**The statement.** If threading dislocations are removed in pairs, so that their density obeys $d\rho/dh=-C\rho^2$ with a constant $C>0$, then

$$\rho(h)=\frac{\rho_0}{1+C\rho_0h},\tag{1}$$

and thick layers approach $\rho=1/(Ch)$ whatever their initial density. Route I below obtains (1) from a differential balance for a smooth density. Route II counts single reactions and adds up the thicknesses between them, with no differential equation for the density.

## Notes on the terms

**What $\rho$ counts.** It is the number of dislocation lines crossing unit area of a plane parallel to the substrate at height $h$, with $\rho(0)=\rho_0$. Lines are taken to stay fixed once they are overgrown, and no new ones are created. Hence $\rho(h)$ is both the surface density of a layer of thickness $h$ and the density at height $h$ inside a thicker layer. Since $\rho$ is an inverse area, $C$ is a length.

**Which lines react.** Orient every line upward. The model has two classes, with Burgers vectors $+\mathbf b$ and $-\mathbf b$ and densities $\rho_+$ and $\rho_-$, so that $\rho=\rho_++\rho_-$. Two lines of opposite class can join into a half loop, and then neither continues upward. Lines of the same class pass each other without effect. Each reaction removes one line of each class, so the difference $\Delta=\rho_+-\rho_-$ is independent of $h$. Both routes take $\Delta=0$.

## Route I: swept area and a rate equation

**Why fixed lines meet.** Let each line be straight and tilted by the same angle $\theta$ from the growth direction, with its azimuth $\varphi$ distributed uniformly in each class. As the layer thickens by $dh$, the point where the line meets the surface moves by $\mathbf v\,dh$, where

$$\mathbf v=\tan\theta\,(\cos\varphi,\ \sin\varphi).$$

This drift is dimensionless. Two lines whose azimuths differ by $\psi$, with $0\le\psi<2\pi$, have a relative drift of magnitude

$$w=\tan\theta\sqrt{(1-\cos\psi)^2+\sin^2\psi}=2\tan\theta\,\sin\frac{\psi}{2}.$$

**Where the coefficient comes from.** Let an opposite pair annihilate when its separation in the growth plane falls to a capture radius $r$. Draw a disc of that radius around a $+$ line. Seen from the $-$ lines of one azimuth, the disc advances by $w\,dh$ and covers a new strip of area $2rw\,dh$. Averaged over the azimuths of the partners, the area swept per unit thickness is

$$K=\frac{2r}{2\pi}\int_0^{2\pi}2\tan\theta\,\sin\frac{\psi}{2}\,d\psi=\frac{8r\tan\theta}{\pi}.\tag{2}$$

This average is the same for every azimuth of the $+$ line, and the same argument holds for a $-$ line. All azimuths are therefore thinned at one rate, the distribution stays uniform, and $K$ keeps its value during growth.

**Where the square comes from.** Assume that, at every height, lines about to meet are uncorrelated in position and azimuth. Assume also a dilute population, $\pi r^2\rho_0\ll1$, and count encounters of two lines at a time. The probability that a given $+$ line finds a partner within $dh$ is then the swept area times the partner density, $K\rho_-\,dh$. There are $\rho_+$ such lines per unit area, so the number of reactions per unit area and unit thickness is $K\rho_+\rho_-$.

**The factors of two.** Each reaction removes two lines, and each class holds half of the total. Thus

$$\frac{d\rho}{dh}=-2K\rho_+\rho_-=-\frac K2\,\rho^2,\qquad C=\frac K2=\frac{4r\tan\theta}{\pi}.\tag{3}$$

**The integration.** The quantity with a constant rate of change is the area per line, $1/\rho$. By (3),

$$\frac{d}{dh}\frac1\rho=-\frac{1}{\rho^2}\frac{d\rho}{dh}=C,\qquad\text{so}\qquad\frac1\rho=\frac1{\rho_0}+Ch.\tag{4}$$

Taking the reciprocal gives (1). A plot of $1/\rho$ against $h$ is a straight line with slope $C$ and intercept $1/\rho_0$.

## Route II: counting reactions one at a time

**The starting point.** Take a patch of area $A$ with periodic edges, so that no line enters or leaves. It starts with $n_0$ lines of each class, and $\rho_0=2n_0/A$. When $n$ lines of each class remain, there are $n^2$ opposite pairs. Assume that each pair reacts within $dh$ with probability $k\,dh/A$, whatever happened at lower heights, where $k$ is a constant length. The probability per unit thickness of the step $n\to n-1$ is then

$$\lambda_n=\frac{kn^2}{A}.$$

**The thickness between two reactions.** Cut a thickness $t$ into $j$ equal slices. The probability that no reaction occurs in any of them is $(1-\lambda_nt/j)^j$ for thin slices, and this tends to $e^{-\lambda_nt}$ as $j\to\infty$. The thickness $t_n$ grown while the count stays at $n$ is therefore exponentially distributed, with mean $1/\lambda_n$ and variance $1/\lambda_n^2$. Because the reaction probability is independent of the past, the different $t_n$ are independent.

**The question turned round.** Fix a final count $m$, with $1\le m<n_0$, and ask at what thickness it is first reached. That thickness is the random sum $H_m=t_{n_0}+t_{n_0-1}+\dots+t_{m+1}$. The means add, and by independence so do the variances:

$$\langle H_m\rangle=\frac Ak\sum_{n=m+1}^{n_0}\frac1{n^2},\qquad\sigma^2=\frac{A^2}{k^2}\sum_{n=m+1}^{n_0}\frac1{n^4}.\tag{5}$$

**Bounding the mean.** Each term of the first sum lies between two differences:

$$\frac1n-\frac1{n+1}<\frac1{n^2}<\frac1{n-1}-\frac1n.$$

Both bounds telescope. The upper one sums to $1/m-1/n_0$, and the lower one to $1/(m+1)-1/(n_0+1)$. Write $\rho_m=2m/A$ for the final density and define

$$h_*=\frac Ak\left(\frac1m-\frac1{n_0}\right)=\frac2k\left(\frac1{\rho_m}-\frac1{\rho_0}\right).\tag{6}$$

The two bounds then read

$$\frac{m\,n_0}{(m+1)(n_0+1)}\,h_*<\langle H_m\rangle<h_*.\tag{7}$$

**Bounding the scatter.** Since $1/n^4$ is smaller than the integral of $x^{-4}$ from $n-1$ to $n$, the second sum in (5) is smaller than $\int_m^\infty x^{-4}dx=1/(3m^3)$. With $A/(km)=2/(k\rho_m)$ this gives

$$\sigma<\frac{2}{k\rho_m}\,\frac1{\sqrt{3m}}.\tag{8}$$

At a given final density, this bound is set by the number $m$ of survivors and does not contain $n_0$.

**How a random sum becomes a law.** Enlarge the patch at fixed $\rho_0$ and $\rho_m$, so that $m$ and $n_0$ grow in proportion to $A$ while $h_*$ stays fixed. By (7) the mean tends to $h_*$, and by (8) the scatter tends to zero. Chebyshev's inequality bounds the probability of a departure from the mean larger than $\varepsilon$ by $\sigma^2/\varepsilon^2$. Hence $H_m$ converges in probability to $h_*$.

**Turning the question back.** The count never rises. The event that the density at height $h$ is at most $\rho_m$ is therefore the same as the event $H_m\le h$. Its probability tends to one if $h_*<h$ and to zero if $h_*>h$. The density at height $h$ thus converges in probability to the value of $\rho_m$ for which $h_*=h$. By (6), that value satisfies

$$\frac1\rho=\frac1{\rho_0}+\frac k2\,h,$$

which is (1) with $C=k/2$.

**Matching the constants.** For the tilted lines of Route I, a pair placed at random in the patch reacts with a probability equal to the swept area divided by $A$, namely $K\,dh/A$. In that case $k=K$, and both routes give the same $C$.

## Notes on the result

**The one thickness scale.** With $h_0=1/(C\rho_0)$, equation (1) becomes

$$\rho=\frac{1}{C\,(h+h_0)}.$$

The density has halved at $h=h_0$. A change of $\rho_0$ shifts the curve along the thickness axis and leaves its shape unchanged. The curve lies below $1/(Ch)$ at every positive thickness, and "thick" means $h\gg h_0$.

**What forgetting means.** Let $f=\rho/\rho_0=h_0/(h+h_0)$ be the surviving fraction. From (1),

$$\frac{\partial\ln\rho}{\partial\ln\rho_0}=f,\qquad 1-Ch\rho=f,\qquad\frac{\partial\ln\rho}{\partial\ln h}=-(1-f).\tag{9}$$

One number thus measures the sensitivity to the initial density, the relative shortfall from $1/(Ch)$, and the departure of the logarithmic slope from $-1$. In Route II the same loss of memory follows from the convergence of $\sum1/n^2$: raising $n_0$ adds terms at the small end of the series, and by (6) and (7) the mean thickness stays below $2/(k\rho_m)$ however large $n_0$ is.

**The layer average.** The density averaged through the layer is

$$\bar\rho=\frac1h\int_0^h\rho(h')\,dh'=\frac{\ln(1+C\rho_0h)}{Ch}.\tag{10}$$

Its ratio to $1/(Ch)$ keeps a logarithmic dependence on $\rho_0$. The inverse-thickness law refers to the density in the top plane.

**GaN on sapphire, as a model.** Let a layer grown by hydride vapour epitaxy start at 1.0 × 10⁹ cm⁻² and reach a thickness of 300 µm. Take an assumed capture radius of 30 nm and an assumed tilt of 15°. The figures that follow belong to this model and are not measured properties of GaN. The dilution parameter $\pi r^2\rho_0$ is 0.028, equation (3) gives $C$ = 10.2 nm, and $h_0$ = 9.77 µm. The table compares this layer with one that starts at 1.0 × 10⁸ cm⁻².

| $h$ (µm) | $\rho$, higher start (cm⁻²) | $\rho$, lower start (cm⁻²) | $1/(Ch)$ (cm⁻²) |
|---|---|---|---|
| 10 | 4.94 × 10⁸ | 9.07 × 10⁷ | 9.77 × 10⁸ |
| 30 | 2.46 × 10⁸ | 7.65 × 10⁷ | 3.26 × 10⁸ |
| 100 | 8.90 × 10⁷ | 4.94 × 10⁷ | 9.77 × 10⁷ |
| 300 | 3.15 × 10⁷ | 2.46 × 10⁷ | 3.26 × 10⁷ |

The initial ratio of 10 between the two layers shrinks to 1.28 at the top. For the higher start, the surviving fraction there is $f$ = 0.0315, the logarithmic slope is −0.968, and the average (10) is 1.13 × 10⁸ cm⁻².

How thick must a layer be before it forgets its initial density? The plot shows (1) on logarithmic axes for the starts at 1.0 × 10⁹ and 1.0 × 10⁸ cm⁻², both with $C$ = 10.2 nm. Each curve bends near its own $h_0$, which is 9.77 µm for the higher start and 97.7 µm for the lower, and approaches the same line $1/(Ch)$ from below, so the two layers become alike only well beyond the larger of these thicknesses.

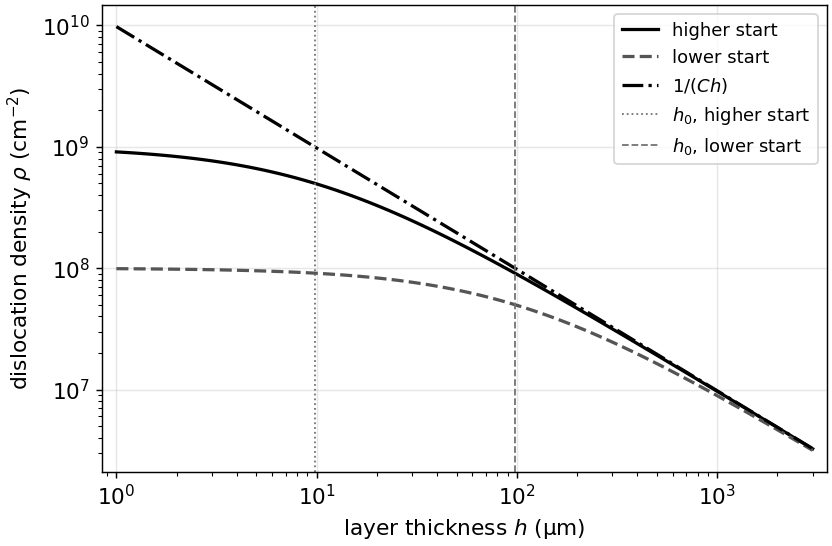

**The same layer, counted.** A patch of 100 µm² starts with $n_0$ = 500 lines of each class. Ask for the thickness at which $m$ = 25 of each remain, a density of 5.0 × 10⁷ cm⁻². With $k=K$, the sums (5) give a mean of 182 µm and a standard deviation of 21.9 µm. The mean lies between the bounds (7), which are 178 µm and $h_*$ = 186 µm. The standard deviation lies below the bound (8), which is 22.6 µm.

## What each route assumes

**Route I.** It assumes a smooth density, straight lines of one tilt with uniform azimuths, a sharp capture radius, dilution, and no correlation between lines about to meet. The geometric premises supply the value of $C$. The absence of correlation allows the density of reacting pairs to be written as the product $\rho_+\rho_-$.

**Route II.** It assumes a closed patch in which every opposite pair has the same reaction probability, proportional to $1/A$ and independent of earlier reactions. It needs no line geometry and accordingly leaves $k$ undetermined. It keeps the counts as integers, supplies the scatter (8), and reaches (1) in the limit of a large patch.

**What their agreement shows.** Averaging the steps $n\to n-1$ of Route II gives

$$\frac{d\langle n\rangle}{dh}=-\frac kA\langle n^2\rangle=-\frac kA\left(\langle n\rangle^2+\operatorname{Var}n\right).$$

Dropping the variance and putting $\rho=2\langle n\rangle/A$ yields (3) with $k$ in place of $K$. Keeping it gives $d(1/\langle n\rangle)/dh\ge k/A$, so the mean density of a finite patch is at most the value (1). Route II proves that the difference vanishes for a large patch. That the survivors remain well mixed is a premise of both routes and is proved by neither.

**Both assume equal classes.** For $0<\Delta<\rho_0$, the product in (3) is $\rho_+\rho_-=(\rho^2-\Delta^2)/4$, so $d\rho/dh=-C(\rho^2-\Delta^2)$. Since the derivative of $\coth x$ is $1-\coth^2x$, the solution starting at $\rho_0$ is

$$\rho=\Delta\,\coth\!\left(C\Delta h+\operatorname{artanh}\frac{\Delta}{\rho_0}\right).$$

It reduces to (1) as $\Delta\to0$, and at fixed $\Delta$ it tends to $\Delta$ in a thick layer. An assumed imbalance of 5 % of $\rho_0$ raises the top density of the model layer from 3.15 × 10⁷ to 5.44 × 10⁷ cm⁻².

**Both assume a constant coefficient.** If $C$ varies with height, the step leading to (4) gives $1/\rho=1/\rho_0+\int_0^hC\,dh'$. The initial density is forgotten when this integral grows without bound. For $C=C_0e^{-h/\ell}$, with a decay length $\ell$, the integral tends to $C_0\ell$, and the density levels off at $\rho_0/(1+C_0\rho_0\ell)$, which still depends on $\rho_0$.